\section*{Premises and conventions}

I want to bound the error that an unmeasured high-frequency absorption tail leaves in $\varepsilon_1$ when one value of $\varepsilon_1$ is already known. I use a local, linear, isotropic relative dielectric function $\varepsilon=\varepsilon_1+i\varepsilon_2$ and the time factor $e^{-i\omega t}$. Frequencies are angular, and a photon energy is $E=\hbar\omega$. My premises are these.

\begin{enumerate}
\item Causality and decay: $\chi=\varepsilon-1$ is analytic in the upper half of the complex frequency plane, continuous up to the real axis, and tends to zero uniformly as $|z|\to\infty$ there. Continuity at $z=0$ excludes a dc conductivity $\sigma_0$, which would add the pole $i\sigma_0/(\epsilon_0 z)$, where $\epsilon_0$ is the vacuum permittivity.
\item Reality: a real field produces a real polarisation, so $\chi(-x)=\chi(x)^*$ for real $x$. Hence $\varepsilon_1$ is even and $\varepsilon_2$ is odd.
\item Passivity: $\varepsilon_2(x)\ge 0$ for $x\ge W$.
\item Data: $\varepsilon_2$ is known for $0\le x\le W$, and $\varepsilon_1$ is known at one anchor frequency $\omega_1$ with $0\le\omega_1<W$.
\end{enumerate}

I seek $\varepsilon_1(\omega)$ at another frequency with $0\le\omega<W$. The symbol $\mathrm{P}$ denotes a principal value: I remove an interval of half-width $\rho$ around each singular point and let $\rho\to0$.

\section*{From causality to the dispersion relation}

I integrate $\chi(z)/(z-\omega)$ around a closed contour. It runs along the real axis from $-R$ to $R$, avoids $\omega$ on a small upper semicircle of radius $\rho$, and returns on the large upper semicircle of radius $R$. The integrand is analytic inside and continuous on the contour, so Cauchy's theorem makes the total zero.

On the large semicircle the integral has modulus at most
\begin{equation}
\pi\,\frac{R}{R-\omega}\,\max_{|z|=R}|\chi(z)| ,
\end{equation}
which tends to zero by premise 1. The small semicircle is traversed clockwise through an angle $\pi$. Since $\chi$ is continuous at $\omega$, its contribution tends to $-i\pi\chi(\omega)$. The remaining part is the principal-value integral, so
\begin{equation}
\mathrm{P}\!\int_{-\infty}^{\infty}\frac{\chi(x)}{x-\omega}\,dx=i\pi\chi(\omega).
\end{equation}
Here the infinite limits mean the limit of symmetric limits $\pm R$. The imaginary part of this equation is
\begin{equation}
\varepsilon_1(\omega)-1=\frac1\pi\,\mathrm{P}\!\int_{-\infty}^{\infty}\frac{\varepsilon_2(x)}{x-\omega}\,dx .
\end{equation}

I fold the negative half-axis onto the positive one. Replacing $x$ by $-x$ and using the oddness of $\varepsilon_2$ turns the negative half into the integral of $\varepsilon_2(x)/(x+\omega)$ over $x>0$. The two kernels add to
\begin{equation}
\frac1{x-\omega}+\frac1{x+\omega}=\frac{2x}{x^2-\omega^2}.
\end{equation}
For $\omega>0$ the folded term is continuous at $x=\omega$, so removing the same small interval from it has no effect in the limit. For $\omega=0$ both halves lose the interval $0\le x<\rho$. In either case
\begin{equation}
\varepsilon_1(\omega)=1+\frac2\pi\,\mathrm{P}\!\int_0^\infty\frac{x\,\varepsilon_2(x)}{x^2-\omega^2}\,dx .
\label{kk}
\end{equation}

I also need the tail to converge by itself. For $x\ge W>\omega$ the integrand in \eqref{kk} is nonnegative, so its integral from $W$ to $R$ does not decrease with $R$. The full integral has a finite limit and the part below $W$ is fixed, so the tail has a finite limit too. I may therefore define
\begin{equation}
T(\nu)=\frac2\pi\int_W^\infty\frac{x\,\varepsilon_2(x)}{x^2-\nu^2}\,dx\ge0,
\qquad 0\le\nu<W .
\label{tail}
\end{equation}
This is the tail contribution to $\varepsilon_1(\nu)$. I abbreviate its value at the anchor as $T_1=T(\omega_1)$.

\section*{Subtracting at the anchor}

For $\omega=\omega_1$ the anchor is the answer, so I take $\omega\ne\omega_1$. I write \eqref{kk} at both frequencies and subtract. Before combining the integrals I remove small intervals around both $\omega$ and $\omega_1$ from each of them. Each integrand is continuous at the other's singular point, so the additional removal has no effect as $\rho\to0$. The kernels then combine through
\begin{equation}
\frac1{x^2-\omega^2}-\frac1{x^2-\omega_1^2}
=\frac{\omega^2-\omega_1^2}{(x^2-\omega^2)(x^2-\omega_1^2)} ,
\label{pf}
\end{equation}
and I obtain the singly subtractive relation
\begin{equation}
\varepsilon_1(\omega)=\varepsilon_1(\omega_1)
+\frac{2(\omega^2-\omega_1^2)}\pi\,
\mathrm{P}\!\int_0^\infty
\frac{x\,\varepsilon_2(x)\,dx}{(x^2-\omega^2)(x^2-\omega_1^2)} .
\label{sub}
\end{equation}

My data supply the integral up to $W$. The truncated estimate is therefore
\begin{equation}
\varepsilon_1^{\rm est}(\omega)=\varepsilon_1(\omega_1)
+\frac{2(\omega^2-\omega_1^2)}\pi\,
\mathrm{P}\!\int_0^W
\frac{x\,\varepsilon_2(x)\,dx}{(x^2-\omega^2)(x^2-\omega_1^2)} .
\label{est}
\end{equation}
I define its error as true value minus estimate, $\Delta=\varepsilon_1(\omega)-\varepsilon_1^{\rm est}(\omega)$. Subtracting \eqref{est} from \eqref{sub} gives
\begin{equation}
\Delta=\frac{2(\omega^2-\omega_1^2)}\pi
\int_W^\infty\frac{x\,\varepsilon_2(x)\,dx}{(x^2-\omega^2)(x^2-\omega_1^2)}
=T(\omega)-T(\omega_1).
\label{delta}
\end{equation}
The second equality is \eqref{pf} applied inside the tail. The anchor has thus removed the part of the tail contribution that is common to both frequencies.

\section*{The bound}

I group the factors in \eqref{delta} so that the integrand of $T_1$ appears as a weight:
\begin{equation}
\frac{\Delta}{\omega^2-\omega_1^2}
=\int_W^\infty
\left[\frac2\pi\frac{x\,\varepsilon_2(x)}{x^2-\omega_1^2}\right]
\frac{dx}{x^2-\omega^2}.
\end{equation}
The bracket is nonnegative by passivity and because $\omega_1<W$. Its integral is $T_1$. The other factor decreases with $x$, so throughout the tail
\begin{equation}
0<\frac1{x^2-\omega^2}\le\frac1{W^2-\omega^2}.
\end{equation}
Multiplying by the bracket and integrating preserves both inequalities:
\begin{equation}
0\le\frac{\Delta}{\omega^2-\omega_1^2}\le\frac{T_1}{W^2-\omega^2}.
\label{two}
\end{equation}
Taking the modulus gives the desired result,
\begin{equation}
\boxed{\;|\Delta|\le B(\omega),\qquad
B(\omega)=T_1\,\frac{|\omega^2-\omega_1^2|}{W^2-\omega^2}\;}
\label{bound}
\end{equation}

The inequality \eqref{two} also fixes the sign. Above the anchor, the true value lies between $\varepsilon_1^{\rm est}$ and $\varepsilon_1^{\rm est}+B$. Below the anchor, it lies between $\varepsilon_1^{\rm est}-B$ and $\varepsilon_1^{\rm est}$. I can cover both cases by calling the second edge
\begin{equation}
U(\omega)=\varepsilon_1^{\rm est}(\omega)
+T_1\,\frac{\omega^2-\omega_1^2}{W^2-\omega^2}.
\label{edge}
\end{equation}

\section*{Getting $T_1$ from the data}

The bound would be of little use if $T_1$ required the missing spectrum. It does not. I evaluate \eqref{kk} at $\omega_1$, split the integral at $W$, and solve for the tail:
\begin{equation}
T_1=\varepsilon_1(\omega_1)-1
-\frac2\pi\,\mathrm{P}\!\int_0^W
\frac{x\,\varepsilon_2(x)}{x^2-\omega_1^2}\,dx .
\label{t1}
\end{equation}
Every term on the right is in premise 4. A negative result would contradict \eqref{tail}, so it would show that the data and the premises are inconsistent.

\section*{Can the constant be improved?}

I test this by moving the absorption inside the tail while keeping $T_1>0$ fixed. First I confine it to $W\le x\le b$. There $1/(x^2-\omega^2)\ge1/(b^2-\omega^2)$, and the same weighted integral gives
\begin{equation}
\frac{T_1}{b^2-\omega^2}\le
\frac{\Delta}{\omega^2-\omega_1^2}\le
\frac{T_1}{W^2-\omega^2}.
\label{squeeze}
\end{equation}
As $b\to W$ the two sides meet, so $|\Delta|$ approaches $B$.

A box makes this explicit. With constant $\varepsilon_2=h$ for $W\le x\le b$ and zero above, the tail integral is elementary:
\begin{equation}
T(\nu)=\frac h\pi\ln\frac{b^2-\nu^2}{W^2-\nu^2}.
\label{box}
\end{equation}
For $b\to W$ each logarithm tends to $(b^2-W^2)/(W^2-\nu^2)$ to leading order. Hence
\begin{equation}
\frac{\Delta}{T_1}=\frac{T(\omega)}{T(\omega_1)}-1
\;\to\;\frac{W^2-\omega_1^2}{W^2-\omega^2}-1
=\frac{\omega^2-\omega_1^2}{W^2-\omega^2}.
\end{equation}

The box has jumps, whereas premise 1 asks for continuity. If the measured $\varepsilon_2$ is Lipschitz continuous, I can replace the box by a Lipschitz profile that starts at $\varepsilon_2(W)$, stays within $[W,b]$ and has the same $T_1$. Its Cauchy integral,
\begin{equation}
\chi(z)=\frac1\pi\int_{-\infty}^{\infty}\frac{\varepsilon_2(x)}{x-z}\,dx,
\end{equation}
is analytic in the upper half-plane and decays at large $|z|$. By the Plemelj--Privalov theorem it extends continuously to the real axis with imaginary part $\varepsilon_2$. The profile is therefore admissible, and \eqref{squeeze} applies to it. No smaller constant can replace the one in \eqref{bound} under my premises.

The zero in \eqref{two} cannot be raised either. I let $\varepsilon_2$ fall from $\varepsilon_2(W)$ to zero on a short ramp that carries a fraction $\eta$ of $T_1$, and put the rest above a frequency $c$. Then
\begin{equation}
\frac{\Delta}{\omega^2-\omega_1^2}\le
\frac{\eta T_1}{W^2-\omega^2}+\frac{(1-\eta)T_1}{c^2-\omega^2},
\end{equation}
which tends to zero as the ramp is shortened and $c\to\infty$.

Both edges of the interval can thus be approached with the same data. Its midpoint, $(\varepsilon_1^{\rm est}+U)/2$, has an error of at most $B/2$. No other single number has a smaller worst-case error, since its distance from one of the edges is at least $B/2$.

\section*{What the bound says about the choice of anchor}

Let me ask where $B$ stays below a chosen fraction $p>0$ of $T_1$. Above the anchor the condition is $\omega^2-\omega_1^2\le p(W^2-\omega^2)$, or
\begin{equation}
\omega^2\le\frac{\omega_1^2+pW^2}{1+p}.
\label{range}
\end{equation}
For $p=1$ this becomes $\omega^2\le(W^2+\omega_1^2)/2$. Below the anchor I write
\begin{equation}
\frac{B}{T_1}=1-\frac{W^2-\omega_1^2}{W^2-\omega^2},
\end{equation}
which decreases as $\omega$ grows. Its largest value there is $\omega_1^2/W^2$, reached at $\omega=0$.

I can also compare with the unsubtracted relation \eqref{kk} truncated at $W$, whose error is $T(\omega)$. Above the anchor,
\begin{equation}
|\Delta|=T(\omega)-T_1\le T(\omega),
\end{equation}
so subtraction does not increase the error. Below the anchor $|\Delta|=T_1-T(\omega)$, and subtraction does not increase the error provided that $T(\omega)\ge T_1/2$. To find a sufficient condition, I note that for $\omega<\omega_1$ the kernel ratio $(x^2-\omega_1^2)/(x^2-\omega^2)$ increases with $x$. Its smallest value in the tail is at $x=W$, hence
\begin{equation}
T(\omega)\ge T_1\,\frac{W^2-\omega_1^2}{W^2-\omega^2}.
\end{equation}
The right side is at least $T_1/2$ when $2\omega_1^2\le W^2+\omega^2$. An anchor with $\omega_1\le W/\sqrt2$ meets this condition for every $\omega$.

\section*{Errors in the data}

So far the data were free of error. Suppose that the anchor value I use is too large by $\delta$. By \eqref{est} the first edge, $\varepsilon_1^{\rm est}$, moves by $\delta$. By \eqref{t1} the inferred $T_1$ also moves by $\delta$, so the second edge moves by
\begin{equation}
\delta\left(1+\frac{\omega^2-\omega_1^2}{W^2-\omega^2}\right)
=\delta\,\frac{W^2-\omega_1^2}{W^2-\omega^2}.
\end{equation}
Above the anchor this factor exceeds one, and it grows as $\omega$ approaches $W$.

Now let the measured absorption be $\varepsilon_2+\delta_2(x)$ with a correct anchor, where $\delta_2$ is smooth enough for the principal values to exist. The estimate and $T_1$ both change. For the second edge the kernels combine through
\begin{equation}
\frac1{x^2-\omega^2}-\frac1{W^2-\omega^2}
=\frac{W^2-x^2}{(x^2-\omega^2)(W^2-\omega^2)},
\label{edgekernel}
\end{equation}
and its shift is
\begin{equation}
\delta U=\frac{2(\omega^2-\omega_1^2)}{\pi(W^2-\omega^2)}\,
\mathrm{P}\!\int_0^W
\frac{x\,\delta_2(x)\,(W^2-x^2)}{(x^2-\omega^2)(x^2-\omega_1^2)}\,dx .
\end{equation}
The weight vanishes at $x=W$, so the second edge is insensitive to an absorption error located at the end of the data.

\section*{Illustration: a Si model with data ending at 6.5 eV}

I anchor at zero frequency, $\omega_1=0$, with the static dielectric constant $\varepsilon_s=11.7$ of Si at 300 K (compiled value, Ioffe Institute). For the absorption I use a model spectrum with two assumed Lorentz oscillators and no dc conductivity. The numbers below belong to this model.

I scale photon energies by the cutoff $E_W=\hbar W=6.5$ eV and write $y=E/E_W$. The oscillators have energies $E_j=a_jE_W$, widths $\Gamma_j=c_jE_W$ and shares $f_j$ of the static susceptibility, with $f_1+f_2=1$:
\begin{equation}
\varepsilon(y)=1+(\varepsilon_s-1)\sum_{j=1}^2
\frac{f_ja_j^2}{a_j^2-y^2-ic_jy}.
\end{equation}
The assumed values are $E_1=3.6$ eV, $\Gamma_1=0.5$ eV, $f_1=0.4$, $E_2=4.5$ eV and $\Gamma_2=1.5$ eV. The poles lie in the lower half-plane, $\chi$ decays as $1/y^2$, and $\varepsilon_2\ge0$ for $y>0$, so the model meets the premises. I define
\begin{equation}
g(y)=\frac{\varepsilon_2(y)}y=(\varepsilon_s-1)\sum_{j=1}^2
\frac{f_ja_j^2c_j}{D_j(y)},\quad
D_j(y)=(a_j^2-y^2)^2+c_j^2y^2 .
\end{equation}

From the range $0\le y\le1$, equation \eqref{t1} gives
\begin{equation}
T_1=\varepsilon_s-1-\frac2\pi\int_0^1g(y)\,dy=0.330.
\end{equation}

I ask for $\varepsilon_1$ at $E=4$ eV, that is, at $s=E/E_W=0.615$. To evaluate the principal value I subtract $g(s)$ from $g(y)$ and use
\begin{equation}
\mathrm{P}\!\int_0^1\frac{dy}{y^2-s^2}
=\frac1{2s}\ln\frac{1-s}{1+s}.
\end{equation}
Equation \eqref{est} then becomes
\begin{equation}
\varepsilon_1^{\rm est}=\varepsilon_s+\frac{2s^2}\pi
\left[\int_0^1\frac{g(y)-g(s)}{y^2-s^2}\,dy
+\frac{g(s)}{2s}\ln\frac{1-s}{1+s}\right].
\end{equation}
The remaining integrand has no singularity, because for each oscillator
\begin{equation}
\frac{1/D_j(y)-1/D_j(s)}{y^2-s^2}
=-\frac{y^2+s^2-2a_j^2+c_j^2}{D_j(y)D_j(s)} .
\end{equation}
The estimate is -1.634. The bound follows from \eqref{bound}:
\begin{equation}
B=T_1\,\frac{s^2}{1-s^2}=0.201.
\end{equation}
Since $E$ lies above the anchor, the true value must lie between -1.634 and -1.433.

The closed form of the model gives $\varepsilon_1=$ -1.514, which is inside this interval. The actual error of the subtractive estimate is $\Delta=0.119$, below the bound of 0.201. The unsubtracted relation with the same cutoff has the larger error $T_1+\Delta=0.449$.

The scaled photon energy $s=E/E_W$ is varied in the plot of the bound and the two errors, with the anchor at zero frequency, the cutoff at 6.5 eV and the oscillators held fixed. The bound and the subtractive error both start from zero at the anchor, and the gap between them widens towards the cutoff. The unsubtracted error lies above the subtractive one by the constant $T_1$.

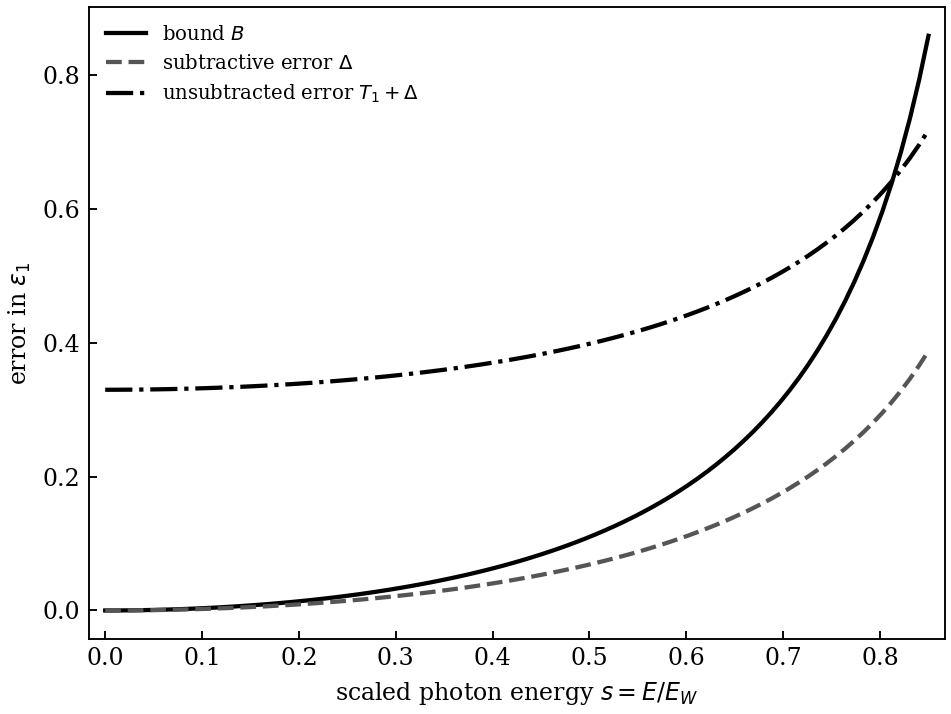

